\textbf{Student:} Suppose an alternating phase-shifting mask has one dim opening next to each bright one. I would expect one printed space to be dimmer than the other. Why should the dark lines between them move?

\textbf{Lecturer:} Because the dark line is a cancellation of fields, and unequal fields cancel at a shifted place. Let me fix the premises first.

All lengths are at wafer scale, so mask lengths are these lengths times the reduction ratio. Adjacent openings (spaces) have centres a distance $p$ apart and equal width $w$, with $0<w<p$. Opaque chrome of width $p-w$ separates them. The mask is thin and the field is scalar, so the field behind the mask is the incident field times a transmission $t(x)$. The illumination is coherent and normally incident. The unetched opening, centred at $x=0$, transmits $1$. The etched opening, centred at $x=p$, transmits $-r$ with $0<r\le 1$: the minus sign is the phase step $\pi$, and $r$ is its amplitude relative to its neighbour. The intensity ratio of the openings is therefore $r^2$. The pair repeats with period $2p$.

\textbf{Student:} You call $p$ the pitch, yet the period is $2p$. Which one sets the diffraction orders?

\textbf{Lecturer:} The period of $t(x)$, which includes the sign. The orders are
\begin{equation}
t(x)=\sum_n c_n e^{i\pi n x/p},\qquad
c_n=\frac{1}{2p}\int_{-p/2}^{3p/2} t(x)\,e^{-i\pi n x/p}\,dx .
\end{equation}
The integrand is nonzero in the two openings. In the second one, substitute $x=p+x'$, which produces a factor $e^{-i\pi n}=(-1)^n$:
\begin{equation}
c_n=\frac{1-(-1)^n r}{2p}\int_{-w/2}^{w/2}e^{-i\pi n x/p}\,dx .
\end{equation}
For $n=0$ the integral is $w$. For $n\neq0$ it is $(2p/\pi n)\sin(\pi n w/2p)$. With
\begin{equation}
q=\frac{\pi w}{2p},\qquad S=\frac{\sin q}{q},
\end{equation}
the lowest orders are
\begin{equation}
c_0=\frac{w}{2p}(1-r),\qquad
c_{\pm1}=\frac{w}{2p}S(1+r),\qquad
c_{\pm2}=\frac{w}{2p}\,\frac{\sin 2q}{2q}(1-r).
\end{equation}

\textbf{Student:} Then I object to keeping $c_0$ and dropping $c_{\pm2}$. Both carry the same factor $1-r$.

\textbf{Lecturer:} The aperture has to remove the second orders; the shared factor $1-r$ gives no reason to drop them. Order $n$ has transverse wavenumber $\pi n/p$. A lens of image-side numerical aperture $\mathrm{NA}$ passes transverse wavenumbers up to $2\pi\,\mathrm{NA}/\lambda$, where $\lambda$ is the vacuum wavelength. So order $n$ passes if $|n|\lambda/(2p)\le\mathrm{NA}$, and my next premise is
\begin{equation}
\frac{\lambda}{2p}\le \mathrm{NA}<\frac{\lambda}{p}.
\end{equation}
Orders $0$ and $\pm1$ pass, and all higher ones are blocked. I also take the lens to be free of aberrations and to transmit the three orders with equal weight. In focus the image field is then
\begin{equation}
E(x)=A+B\cos\frac{\pi x}{p},\qquad A=c_0,\quad B=2c_1 .
\end{equation}

\textbf{Student:} So if $r=1$, we have $A=0$ and the nulls sit at $x=p/2$, $3p/2$, and so on, midway between openings. For $r<1$ a constant is added, and the zeros of the cosine move.

\textbf{Lecturer:} Yes. Setting $E=0$ gives
\begin{equation}
\cos\frac{\pi x}{p}=-s,\qquad
s=\frac{A}{B}=\frac{1-r}{2S(1+r)} .
\end{equation}

\textbf{Student:} That has a solution if $s\le1$. You have not shown that.

\textbf{Lecturer:} Since $w<p$, we have $0<q<\pi/2$. The sine is concave there, so it lies above its chord: $\sin q>2q/\pi$, hence $S>2/\pi$. Therefore
\begin{equation}
0\le s\le\frac{\pi}{4}\,\frac{1-r}{1+r}<1 .
\end{equation}
The cosine falls monotonically from $1$ to $-1$ between $x=0$ and $x=p$, so there is one null between these two centres. Write it as $x=p/2+\delta$. Then $\cos(\pi/2+\pi\delta/p)=-\sin(\pi\delta/p)$, and
\begin{equation}
\boxed{\;\delta=\frac{p}{\pi}\arcsin\!\left[\frac{1-r}{2S(1+r)}\right]\;}
\end{equation}

\textbf{Student:} Positive $\delta$ means a move to the right. Do all lines go right? That would be a common translation.

\textbf{Lecturer:} They do not. $E(x)$ is symmetric about $x=p$, so the next null is the mirror image, at $3p/2-\delta$. Each null moves away from its bright neighbour and towards its dim one. The null-to-null distances alternate:
\begin{equation}
\text{across a bright space: } p+2\delta,\qquad
\text{across a dim space: } p-2\delta .
\end{equation}
A common translation leaves both distances unchanged, so it cannot remove this error.

\textbf{Student:} A resist line has two edges, though. A null is a single point. Why should the line's centre follow it?

\textbf{Lecturer:} Its centre does move the same way, but by a different amount. Take a threshold resist, in which the line is the region where the intensity $|E|^2$ is below $\tau^2B^2$, with $\tau>0$ and $s+\tau<1$. Put $\pi x/p=\pi/2+u$. Then
\begin{equation}
E=B(s-\sin u),
\end{equation}
and the edges, where $E=\pm\tau B$, lie at $\sin u=s\mp\tau$. As $\sin u$ rises monotonically for $|u|<\pi/2$, the region between them is the line. Its centre is displaced from $p/2$ by
\begin{equation}
\delta_\tau=\frac{p}{2\pi}\bigl[\arcsin(s+\tau)+\arcsin(s-\tau)\bigr].
\end{equation}
For $\tau\to0$ this returns $\delta$. For $s=0$ it vanishes at every allowed $\tau$, because the arcsine is odd. So a correction that makes $s=0$ centres the null and the printed line together.

\textbf{Student:} Then I would correct the mask directly. The null is off by $\delta$, so I move each chrome line back by $\delta$.

\textbf{Lecturer:} Let us test that. Keep the opening centres at $0$ and $p$, but give the bright opening width $w-\beta$ and the dim one $w+\beta$. The chrome between them runs from $(w-\beta)/2$ to $p-(w+\beta)/2$. Its width is still $p-w$, and its centre is at $(p-\beta)/2$. It has moved by $\beta/2$ towards the bright opening, so your proposal is $\beta=2\delta$. I assume that $r$ does not change with width. The zeroth order is the average of $t(x)$:
\begin{equation}
c_0(\beta)=\frac{(w-\beta)-r(w+\beta)}{2p}
=\frac{w(1-r)-\beta(1+r)}{2p}.
\end{equation}
It vanishes when $\beta=b$, with
\begin{equation}
\boxed{\;b=w\,\frac{1-r}{1+r}\;}
\end{equation}
For $r<1$ we can therefore write $c_0(\beta)=c_0(0)\,(1-\beta/b)$. Your choice leaves the fraction $1-2\delta/b$ of the original zeroth order.

\textbf{Student:} Perhaps $2\delta$ and $b$ agree when the imbalance is small.

\textbf{Lecturer:} Expand both to first order in $1-r$. The arcsine becomes its argument, and $1+r$ becomes $2$, so $\delta\to p(1-r)/(4\pi S)$ and $b\to w(1-r)/2$. Using $S=2p\sin q/(\pi w)$,
\begin{equation}
\lim_{r\to1}\frac{2\delta}{b}=\frac{p}{\pi wS}=\frac{1}{2\sin q}.
\end{equation}
This equals $1$ when $\sin q=1/2$, that is, when $w=p/3$. At other widths, moving the chrome by the measured null displacement misses the balance even in this limit.

\textbf{Student:} You changed the widths, so the first orders changed too. Could that spoil the nulls you have just restored?

\textbf{Lecturer:} Let us compute them. Each opening is still symmetric about its centre, so the two first orders remain equal:
\begin{equation}
c_{\pm1}(b)=\frac{1}{\pi}\left[\sin\frac{\pi(w-b)}{2p}+r\sin\frac{\pi(w+b)}{2p}\right].
\end{equation}
From $0\le b<w<p$ it follows that $0<w-b<p$ and $0<w+b<2p$. Both sine arguments lie between $0$ and $\pi$, so $c_{\pm1}(b)>0$. With $B_b=2c_1(b)$, the corrected image is
\begin{equation}
E(x)=B_b\cos\frac{\pi x}{p},\qquad |E(x)|^2=B_b^2\cos^2\frac{\pi x}{p}.
\end{equation}
The nulls are back at $p/2$ and $3p/2$, and the intensity peaks at $0$ and $p$ are equal. The change of $B$ affects the height of the image and leaves its zeros in place.

\textbf{Student:} That is in focus. A bias chosen there might fail when the wafer is out of focus.

\textbf{Lecturer:} Add defocus. At normal incidence the two first orders travel at equal angles to the axis, so they acquire the same phase $\varphi$ relative to the zeroth order. Before correction,
\begin{equation}
\begin{aligned}
|E|^2&=\left|A+Be^{i\varphi}\cos\frac{\pi x}{p}\right|^2\\
&=\left(B\cos\frac{\pi x}{p}+A\cos\varphi\right)^2+A^2\sin^2\varphi .
\end{aligned}
\end{equation}
The second term does not depend on $x$. The minimum is where the square vanishes, at a displacement
\begin{equation}
\delta(\varphi)=\frac{p}{\pi}\arcsin(s\cos\varphi),
\end{equation}
and its intensity is $A^2\sin^2\varphi$. Thus the uncorrected line position depends on focus, and the minimum is no longer a null when $A\sin\varphi\ne0$. With the bias $b$, $A=0$ and $|E|^2=B_b^2\cos^2(\pi x/p)$ for every $\varphi$. Within these premises, the correction found in focus holds through focus.

\textbf{Student:} Now put in numbers for an etched-quartz mask exposed with a KrF laser.

\textbf{Lecturer:} Take $p=$ 300 nm, $w=$ 150 nm and $r=$ 0.95. For the model exposure I assume a wavelength of 248 nm and a numerical aperture of 0.6. First check the orders: $\lambda/(2p)=$ 0.413 and $\lambda/p=$ 0.827. The aperture lies between these values, so orders $0$ and $\pm1$ are collected and the second orders are blocked.

Next, $q=\pi/4$ and $S=$ 0.9003, which give $s=$ 0.01424. The nulls move by
\begin{equation}
\delta=1.36\ \text{nm}.
\end{equation}
The null-to-null distances are 302.72 nm across a bright space and 297.28 nm across a dim one. For an assumed resist threshold $\tau=$ 0.5, the centre of the printed line moves by 1.57 nm, more than the null does.

The balancing bias is
\begin{equation}
b=3.85\ \text{nm},
\end{equation}
so the bright opening becomes 146.15 nm wide and the dim one 153.85 nm. Moving the chrome by $\delta$ instead would leave 29.3 percent of the original zeroth-order amplitude. With the full bias $b$, that amplitude is zero and the model's nulls return to the midpoints between the opening centres.

The bias $2\delta$, which moves the chrome back by the null displacement, is compared with the balancing bias $b$ as the opening width $w$ varies, with $p=$ 300 nm and $r=$ 0.95 held fixed. The two curves cross close to $w=p/3$. For narrower openings $2\delta$ exceeds the bias needed, and for wider ones it falls short.

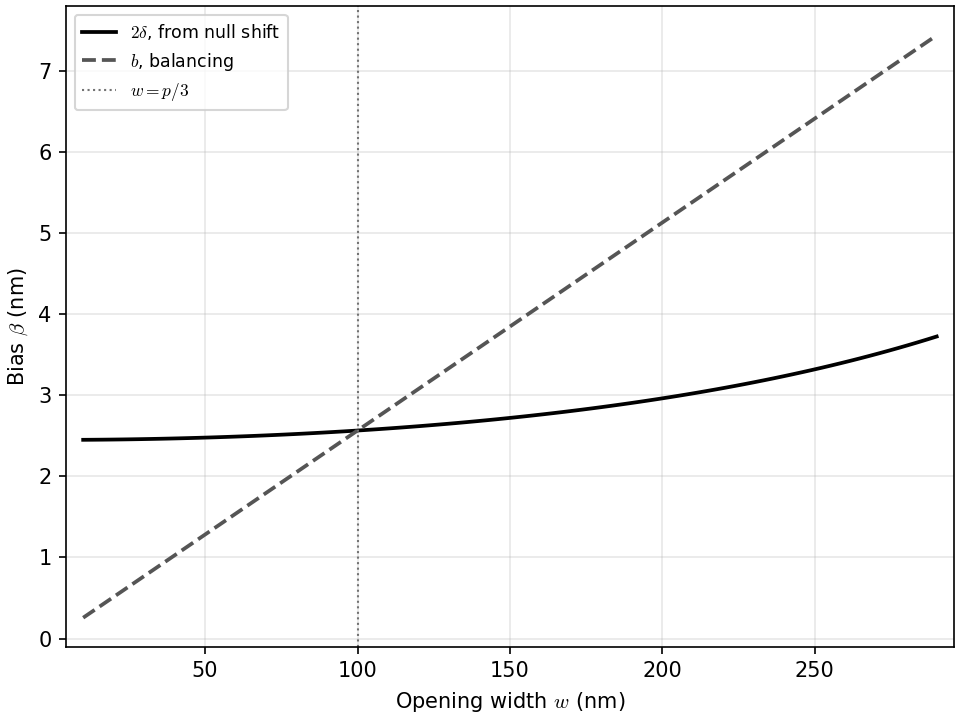

